# Levich etch rate of a rotating wafer

**Result.** Diffusion-limited etching of a large disc rotating in deep liquid, at high Schmidt number, proceeds at

$$v=K\,D^{2/3}\nu^{-1/6}\omega^{1/2}\,\frac{c_b}{N},\qquad K=\frac{(a/3)^{1/3}}{\Gamma(4/3)},$$

with $K$ = 0.620. Here $a$ is a pure number set by the flow (section 3). The rate does not depend on radius.

## 1. Premises and conventions

Symbols: $D$ is the reactant diffusivity, $\nu$ the kinematic viscosity, $\omega$ the angular velocity in radians per unit time, and $c_b$ the number density of reactant far from the disc. $N$ is the number of reactant molecules consumed per unit volume of solid removed. If the solid has $n_s$ atoms per volume and each uses $s$ reactant molecules, $N=s\,n_s$.

1. The disc is the plane $z=0$, treated as infinite. Liquid fills $z>0$ and does not rotate far away.
2. The flow is steady, laminar, axisymmetric, incompressible and Newtonian, with constant $\nu$.
3. The reactant is one neutral species with constant $D$. It reacts only at the surface.
4. The surface reaction is so fast that $c(0)=0$.
5. The surface stays flat. Its recession and any net liquid flow through it are neglected in the transport problem.
6. $Sc=\nu/D$ is large; the leading term for $Sc\to\infty$ is kept.

## 2. Flow equations

Use cylindrical coordinates and von Kármán's form

$$\zeta=z\sqrt{\omega/\nu},\quad u_r=r\omega F(\zeta),\quad u_\varphi=r\omega G(\zeta),\quad u_z=\sqrt{\nu\omega}\,H(\zeta).$$

**Pressure.** Gravity is absorbed in the pressure $p$. Since $u_z$ depends on $z$ alone, the axial momentum equation makes $\partial_z p$ a function of $z$ alone. Hence $\partial_r p$ does not depend on $z$. Far away $u_r$ and $u_\varphi$ vanish, so the radial momentum equation gives $\partial_r p=0$ there, and therefore at every $z$.

**Reduction.** The operator $\partial_r^2+r^{-1}\partial_r-r^{-2}$ annihilates $r$, so viscous terms retain only $\partial_z^2$. Continuity and the radial and azimuthal momentum equations become

$$H'=-2F,\qquad F''=F^2-G^2+HF',\qquad G''=2FG+HG'.$$

No slip and the far condition give

$$F(0)=H(0)=0,\quad G(0)=1,\quad F(\infty)=G(\infty)=0.$$

The solution used is the inflow branch: $H<0$ for $\zeta>0$ and $H(\infty)=-\gamma$ with $\gamma>0$.

**Near the wall.** Define $a=F'(0)$. The radial equation at $\zeta=0$ gives $F''(0)=-1$. With $H'=-2F$,

$$H=-a\zeta^2+\tfrac13\zeta^3+O(\zeta^4).$$

## 3. The number $a$

**Remove $\gamma$.** Put $\sigma=\gamma\zeta$, $F=\gamma^2f(\sigma)$, $G=\gamma^2g(\sigma)$, $H=\gamma h(\sigma)$. The three differential equations keep their form, and $h(\infty)=-1$. Far away both $f$ and $g$ obey $f''=-f'$ to first order, so they decay as $\xi=e^{-\sigma}$. Expand:

$$f=\sum_{n\ge1}f_n\xi^n,\quad g=\sum_{n\ge1}g_n\xi^n,\quad h=-1+\sum_{n\ge1}\frac{2f_n}{n}\xi^n.$$

The last series follows from $h'=-2f$, because $d/d\sigma$ multiplies $\xi^n$ by $-n$. Equating powers for $n\ge2$:

$$n(n-1)f_n=\sum_{k=1}^{n-1}\left[\left(1-\frac{2(n-k)}{k}\right)f_kf_{n-k}-g_kg_{n-k}\right],$$

$$n(n-1)g_n=\sum_{k=1}^{n-1}2\left(1-\frac{n-k}{k}\right)f_kg_{n-k}.$$

Thus $f_1$ and $g_1$ generate all coefficients.

**Wall conditions.** The wall is $\xi=1$. The conditions $f=0$ and $h=0$ fix $f_1$ and $g_1$. Then $G(0)=1$ gives $\gamma=g^{-1/2}$ at $\xi=1$, and

$$a=\gamma^3\left.\frac{df}{d\sigma}\right|_{\sigma=0}=-\gamma^3\sum_{n\ge1}n f_n .$$

**Evaluation.** To sum the alternating series at $\xi=1$, multiply each by $(1+\kappa\xi)^4$, truncate the product after $\xi^{12}$, and divide by $(1+\kappa)^4$. The chosen constant is $\kappa$ = 0.58. Multiplication and division cancel in the untruncated sum.

Newton's linear correction, with derivatives obtained by differentiating the recursion, starts from the trial pair $f_1$ = 1.182, $g_1$ = 1.537. Each component of the correction is smaller than one thousandth. The result is

- $\gamma$ = 0.884,
- $a$ = 0.510.

Truncating one power earlier changes $a$ by less than one part in a thousand.

## 4. Reactant profile

The boundary values of $c$ and the axial velocity do not depend on $r$. A profile $c(z)$ therefore satisfies the transport equation: its radial convection and radial diffusion terms vanish. What remains is

$$u_z\frac{dc}{dz}=D\frac{d^2c}{dz^2}.$$

This is first order in $dc/dz$. Integrating once,

$$\frac{dc}{dz}=\left.\frac{dc}{dz}\right|_0\exp\left(\frac1D\int_0^z u_z\,dz'\right)
=\left.\frac{dc}{dz}\right|_0\exp\left(Sc\int_0^\zeta H\,d\zeta'\right).$$

Integrating from $c(0)=0$ to $c(\infty)=c_b$,

$$c_b=\left.\frac{dc}{dz}\right|_0\sqrt{\frac{\nu}{\omega}}\;I,\qquad
I=\int_0^\infty\exp\left(Sc\int_0^\zeta H\,d\zeta'\right)d\zeta .$$

## 5. High Schmidt number

Since $H<0$ away from the wall and $H(\infty)<0$, the part of $I$ beyond any fixed $\zeta>0$ is exponentially small in $Sc$. Laplace's method thus needs only the wall expansion. Set

$$\zeta=\left(\frac{3}{a\,Sc}\right)^{1/3}t .$$

The exponent becomes

$$Sc\int_0^\zeta H\,d\zeta'=-t^3+\varepsilon t^4+O(Sc^{-2/3}),\qquad
\varepsilon=\frac{1}{12}\left(\frac3a\right)^{4/3}Sc^{-1/3}.$$

**Leading term.** With $x=t^3$,

$$\int_0^\infty e^{-t^3}dt=\frac13\int_0^\infty x^{-2/3}e^{-x}dx=\frac13\Gamma\left(\tfrac13\right)=\Gamma\left(\tfrac43\right).$$

Hence

$$I\simeq\left(\frac{3}{a\,Sc}\right)^{1/3}\Gamma\left(\tfrac43\right).$$

**First correction.** Expanding $e^{\varepsilon t^4}$ to first order and using $\int_0^\infty t^4e^{-t^3}dt=\frac13\Gamma(5/3)$ multiplies $I$ by

$$1+b\,Sc^{-1/3},\qquad b=\frac{\Gamma(5/3)}{36\,\Gamma(4/3)}\left(\frac3a\right)^{4/3},$$

with $b$ = 0.298. The leading formula therefore overestimates the flux by the relative amount $b\,Sc^{-1/3}$ to this order.

## 6. Flux and etch rate

The flux towards the disc, counted positive, is

$$J=D\left.\frac{dc}{dz}\right|_0=\frac{D c_b}{I}\sqrt{\frac{\omega}{\nu}}.$$

Insert the leading $I$ and $Sc=\nu/D$:

$$J=\frac{(a/3)^{1/3}}{\Gamma(4/3)}\,D\left(\frac{\nu}{D}\right)^{1/3}\left(\frac{\omega}{\nu}\right)^{1/2}c_b
=K D^{2/3}\nu^{-1/6}\omega^{1/2}c_b .$$

**Solid balance.** In time $dt$ a unit area receives $J\,dt$ molecules and loses the solid volume $v\,dt$, which consumes $Nv\,dt$ molecules. Thus $v=J/N$:

$$\boxed{v=K D^{2/3}\nu^{-1/6}\omega^{1/2}\frac{c_b}{N}}$$

No factor contains $r$, so removal is uniform under these premises. A fourfold rotation speed doubles the rate.

**Equivalent layer.** Define $\delta$ by $J=Dc_b/\delta$. Then

$$\delta=\frac{D^{1/3}\nu^{1/6}}{K\,\omega^{1/2}},\qquad \frac{v}{D/\delta}=\frac{c_b}{N}.$$

Neglecting recession against the diffusion speed $D/\delta$ requires $c_b/N\ll1$.

## 7. Illustration: silicon disc in an HNO₃-rich HF mixture

**Limiting reactant.** The model takes HNO₃ as abundant and HF transport as limiting. All fluoride is represented by one neutral species, HF. Assume the overall reaction

$$3\,\mathrm{Si}+4\,\mathrm{HNO_3}+18\,\mathrm{HF}\to3\,\mathrm{H_2SiF_6}+4\,\mathrm{NO}+8\,\mathrm{H_2O}.$$

Each silicon atom consumes six HF molecules, so $s=6$ and $N=6n_s$.

**Inputs.**

| Quantity | Value | Status |
|---|---|---|
| Disc radius | 50 mm | given |
| Rotation frequency | 5 revolutions per second | given |
| HF density $c_b$ | 6 × 10²⁰ cm⁻³ | given |
| HF diffusivity $D$ | 1.5 × 10⁻⁵ cm² s⁻¹ | assumed |
| Viscosity $\nu$ | 0.01 cm² s⁻¹ | assumed |
| Atom density $n_s$ | 5 × 10²² cm⁻³ | assumed |

**Evaluation.**

- Angular velocity: $\omega=2\pi\times$ frequency = 31.4 rad s⁻¹.
- Schmidt number: $Sc$ = 667.
- HF needed per volume of solid: $N$ = 3.00 × 10²³ cm⁻³.
- Equivalent diffusion layer: $\delta$ = 0.0329 mm.
- Recession ratio: $c_b/N$ = 0.00200.
- Disc radius divided by the flow length $\sqrt{\nu/\omega}$: 280.

The boxed formula gives

$v$ = **91.1 nm s⁻¹**.

The first finite-$Sc$ term is 3.4 % of the leading integral. Dividing by $1+b\,Sc^{-1/3}$ changes the rate to 88.1 nm s⁻¹. Both rates belong to the model with the assumed parameters.

The plot below shows the leading-order HF profile $c(z)/c_b$ at 5 and 20 revolutions per second, with $D$ and $\nu$ fixed at the values in the table. The broken straight line is the equivalent layer at the lower speed: it shares the profile's slope at the wall and reaches $c_b$ at $z=\delta$ = 0.0329 mm. Fourfold rotation speed compresses the profile to half its thickness, which doubles the wall slope and hence the etch rate.

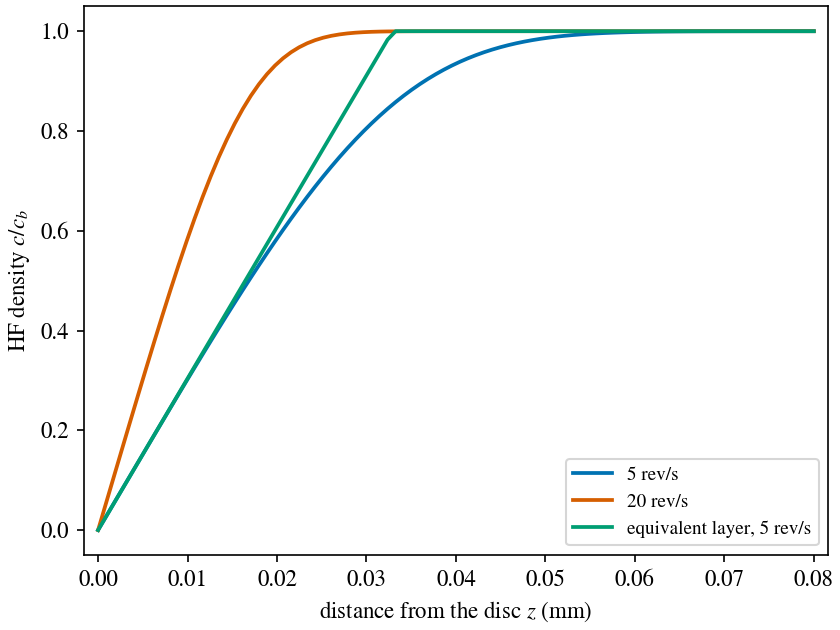

